\section*{How the logarithmic derivative at a cell boundary changes with energy}

\subsection*{Premises and conventions}

In the cellular method an electron inside a sphere of radius $S$ around an atom moves in a real, spherically symmetric, local potential $V(r)$ that does not depend on the energy $E$. The motion is non-relativistic, with electron mass $m$. The product $rV(r)$ has a convergent power series about $r=0$, and elsewhere $V$ is piecewise continuous with finite jumps.

The wave function is $R_l(r,E)\,Y_{lm}$, with $Y_{lm}$ normalised to one over the solid angle. A prime means $d/dr$. With $u=rR_l$ the radial Schr\"odinger equation is
\begin{equation}
-\frac{\hbar^2}{2m}u''+\left[V(r)+\frac{\hbar^2 l(l+1)}{2mr^2}\right]u=Eu .
\label{radial}
\end{equation}
The regular solution is real and is scaled so that $u/r^{l+1}\to1$ as $r\to0$. By the theory of linear differential equations, $u$ and $u'$ are then analytic functions of $E$ at each $r\le S$. The boundary quantity to be studied is
\begin{equation}
D_l(E)=\frac{S\,R_l'(S)}{R_l(S)}=\frac{S\,u'(S)}{u(S)}-1 ,
\label{D}
\end{equation}
where the second form follows from $R_l'=u'/r-u/r^2$. A constant factor in $R_l$ cancels in $D_l$.

\subsection*{Step 1: compare two energies}

Let $u_1$ and $u_2$ solve \eqref{radial} at $E_1$ and $E_2$, with the same $V$ and $l$. Multiply the equation for $u_2$ by $u_1$, the equation for $u_1$ by $u_2$, and subtract. The bracket cancels:
\begin{equation}
-\frac{\hbar^2}{2m}\left(u_1u_2''-u_2u_1''\right)=(E_2-E_1)\,u_1u_2 .
\end{equation}
The left bracket is the derivative of $u_1u_2'-u_2u_1'$. At the origin both products in this expression vanish at least as fast as $r^{2l+1}$. Integration from $0$ to any radius $\rho\le S$ therefore gives
\begin{equation}
\left(u_1u_2'-u_2u_1'\right)_{r=\rho}=-\frac{2m}{\hbar^2}(E_2-E_1)\int_0^{\rho}u_1u_2\,dr .
\label{wronski}
\end{equation}

\subsection*{Step 2: form the energy derivative}

Set $\rho=S$, take energies at which $u_1(S)$ and $u_2(S)$ are non-zero, and divide by their product. With \eqref{D},
\begin{equation}
D_l(E_2)-D_l(E_1)=-\frac{2m}{\hbar^2}(E_2-E_1)\,
\frac{S\int_0^S u_1u_2\,dr}{u_1(S)\,u_2(S)} .
\label{finite}
\end{equation}
Divide by $E_2-E_1$ and let $E_2\to E_1=E$. Since $u_2\to u_1$ throughout the sphere, and $u^2=r^2R_l^2$,
\begin{equation}
\boxed{\;\frac{dD_l}{dE}=-\frac{2m}{\hbar^2}\,
\frac{\int_0^S R_l^2\,r^2\,dr}{S\,R_l(S)^2}<0\;}
\label{main}
\end{equation}
The sign follows because the integral and the denominator are positive. Thus $D_l$ falls strictly with energy wherever it is finite.

\subsection*{A check in a flat potential}

For $V=0$ and $l=0$ the solution is proportional to $\sin kr$, with $E=\hbar^2k^2/2m$, so $D_0=kS\cot kS-1$. Direct differentiation, with $dE/dk=\hbar^2k/m$, gives
\begin{equation}
\frac{dD_0}{dE}=\frac{m}{\hbar^2}\left[\frac{S\cot kS}{k}-\frac{S^2}{\sin^2kS}\right].
\end{equation}
The integral in \eqref{main} is $\int_0^S\sin^2kr\,dr=S/2-\sin(2kS)/(4k)$. Multiplying it by $-2mS/(\hbar^2\sin^2kS)$ gives the same expression.

\subsection*{Step 3: poles, branches and nodes}

A pole of $D_l$ lies at an energy $E_n$ where $u(S)=0$. There $u'(S)\ne0$, because $u=u'=0$ at one radius would make $u$ vanish everywhere.

To see how a zero moves, let $u_1(\rho)=0$ in \eqref{wronski}, divide by $E_2-E_1$ and take the limit $E_2\to E_1$:
\begin{equation}
\left(\frac{\partial u}{\partial E}\,u'\right)_{r=\rho}=\frac{2m}{\hbar^2}\int_0^\rho u^2\,dr>0 .
\label{zero}
\end{equation}
Differentiating the condition $u(\rho(E),E)=0$ gives $u'\,d\rho/dE+\partial u/\partial E=0$, hence
\begin{equation}
\frac{d\rho}{dE}=-\frac{2m}{\hbar^2}\,\frac{\int_0^\rho u^2\,dr}{u'(\rho)^2}<0 .
\label{node}
\end{equation}
Every node moves inward as the energy rises. Nodes cannot merge or be created in pairs inside the sphere, since each zero is simple. They cannot disappear at the origin either, since $u/r^{l+1}\to1$ there, uniformly over any bounded energy range. The number of nodes in $0<r<S$ thus changes when a node crosses $S$, which happens at a pole, and each pole passed upward in energy adds one node.

Near a pole, \eqref{zero} with $\rho=S$ gives
\begin{equation}
D_l(E)\simeq\frac{\hbar^2}{2m}\,\frac{S\,u'(S)^2}{\int_0^S u^2\,dr}\,\frac{1}{E-E_n},
\label{pole}
\end{equation}
with $u$ taken at $E_n$. So $D_l$ tends to $-\infty$ just below the pole and restarts from $+\infty$ just above it. Between two successive poles it takes each real value once.

For $l\ge1$ the bracket in \eqref{radial} has a lower bound, because the centrifugal term dominates near the origin. At an energy below this bound, $u''$ has the sign of $u$. The solution starts positive and rising, so it has no node. The branches of $D_l$ therefore carry $0,1,2,\dots$ nodes in order of energy.

\subsection*{Step 4: matching and charge}

Solve \eqref{main} for the probability in the sphere:
\begin{equation}
Q=\int_0^S R_l^2\,r^2\,dr=-\frac{\hbar^2}{2m}\,S\,R_l(S)^2\,\frac{dD_l}{dE} .
\label{charge}
\end{equation}
Now replace $V$ inside the sphere by a model potential that obeys the same premises, and let its wave be $\tilde R_l$. Three conditions at a chosen energy have separate roles:
\begin{enumerate}
\item Scaling $\tilde R_l$ so that $\tilde R_l(S)=R_l(S)$ matches the amplitude.
\item Equality of $D_l$ then matches the radial slope at $S$.
\item Equality of $dD_l/dE$ then gives $\tilde Q=Q$, by \eqref{charge}.
\end{enumerate}
The charge $-eQ$ in the sphere is conserved. Conversely, a model wave with the same boundary amplitude and the same $Q$ has the same $dD_l/dE$. If $D_l$ also agrees at the chosen energy, its boundary condition follows the original one to first order in energy.

\subsection*{Numerical illustration: a model 3d wave for copper}

Take $l=2$ and $S=2.67$ bohr. Inside the sphere use the model potential $V=-ZE_ha_0/r$, where $a_0$ is the bohr, $E_h=\hbar^2/(ma_0^2)$ is the hartree, and $Z=5$ is an assumed effective charge. The numbers below belong to this model.

Try $u=r^3e^{-qr}$. Its second derivative is $u''=(6/r^2-6q/r+q^2)u$. In \eqref{radial} the $1/r^2$ terms cancel, the $1/r$ terms cancel if $q=Z/(3a_0)$, and the constant terms give $E_0=-\hbar^2q^2/2m$. The wave $R_2=r^2e^{-qr}$ has no radial node, so it lies on the lowest branch, and
\begin{equation}
D_2(E_0)=2-qS=-2.45 .
\end{equation}

For the slope put $r=St$ and $x=2qS$ in \eqref{main}:
\begin{equation}
\frac{dD_2}{dE}=-\frac{2mS^2}{\hbar^2}\,J,\qquad
J=\int_0^1t^6e^{x(1-t)}\,dt .
\end{equation}
Repeated integration by parts lowers the power of $t$ and yields
\begin{equation}
J=\frac{6!}{x^7}\left[e^x-\sum_{j=0}^{6}\frac{x^j}{j!}\right].
\end{equation}
Here $x=8.90$ and $J=0.936$. The energy scale is $\hbar^2/(2mS^2)=1.91$ eV, so
\begin{equation}
\frac{dD_2}{dE}=-0.490\ \mathrm{eV}^{-1}.
\end{equation}

A second route uses waves at neighbouring energies and no charge integral. For $E<0$ let $\kappa=\sqrt{-2mE}/\hbar$ and $u=r^3e^{-\kappa r}w(z)$ with $z=2\kappa r$. Equation \eqref{radial} becomes Kummer's equation,
\begin{equation}
z\frac{d^2w}{dz^2}+(6-z)\frac{dw}{dz}-aw=0,\qquad a=3-\frac{Z}{\kappa a_0},
\end{equation}
whose regular solution is Kummer's function $M(a,6,z)$. Since $dM(a,6,z)/dz=(a/6)M(a+1,7,z)$,
\begin{equation}
D_2(E)=2-\kappa S+\frac{az}{6}\,\frac{M(a+1,7,z)}{M(a,6,z)},\qquad z=2\kappa S .
\end{equation}
At $0.05$ eV below and above $E_0$ this gives $D_2=-2.4256$ and $-2.4746$. Their difference divided by the energy interval is $-0.490\ \mathrm{eV}^{-1}$, which agrees with the charge integral to within one part in a thousand.

The plot below shows $D_2(E)$ from Kummer's function, with $Z=5$ and $S=2.67$ bohr held fixed, together with the straight line through $D_2(E_0)$ whose slope comes from the charge integral. The line touches the curve at $E_0$. Farther away on either side the curve bends below it, but $D_2$ falls with energy throughout.

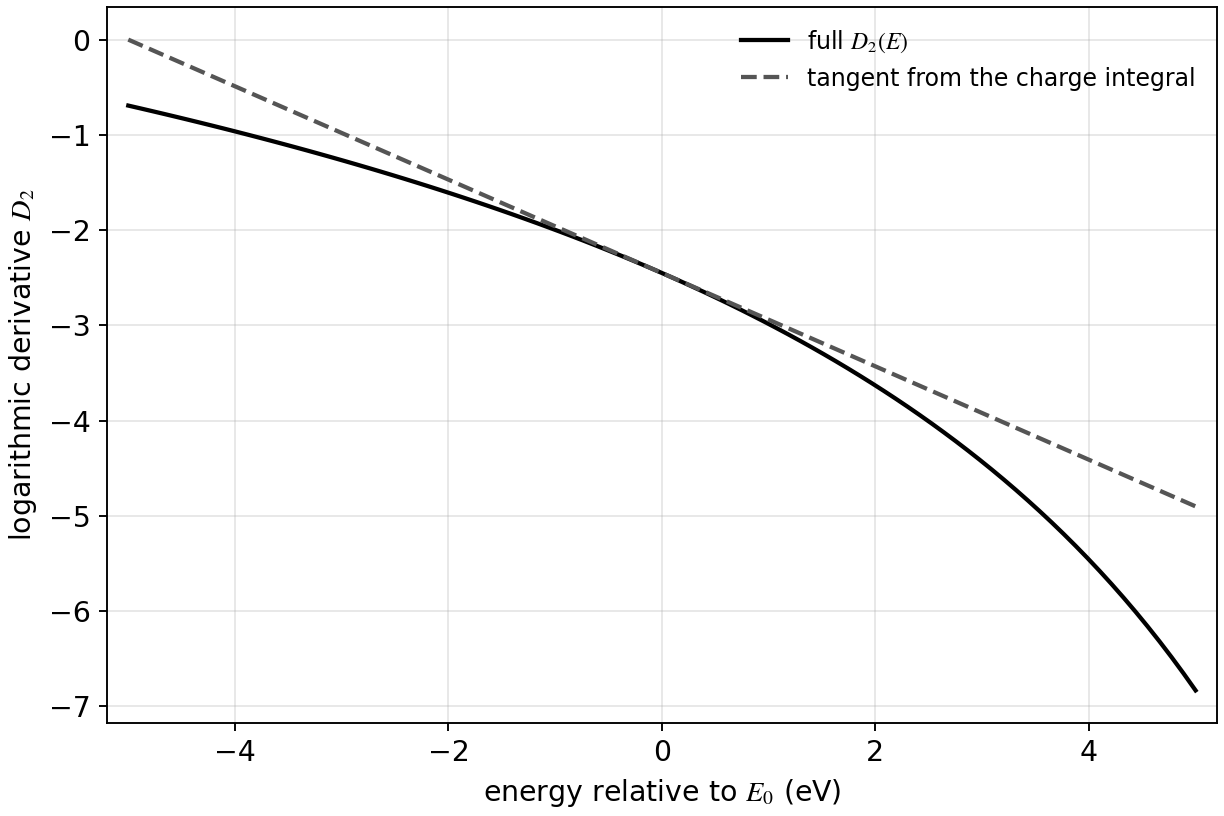

The slope also sets the cost of a charge error. Suppose a model wave matches $R_2(S)$ and $D_2$ at $E_0$, but its $Q$ is too small by an assumed fraction $0.05$. By \eqref{charge} the magnitude of its slope is too small by the same fraction. At $0.5$ eV above $E_0$ its $D_2$ is then too high by $0.0123$, to first order in energy. Matching $dD_2/dE$ as well removes this first-order error and restores the charge in the sphere.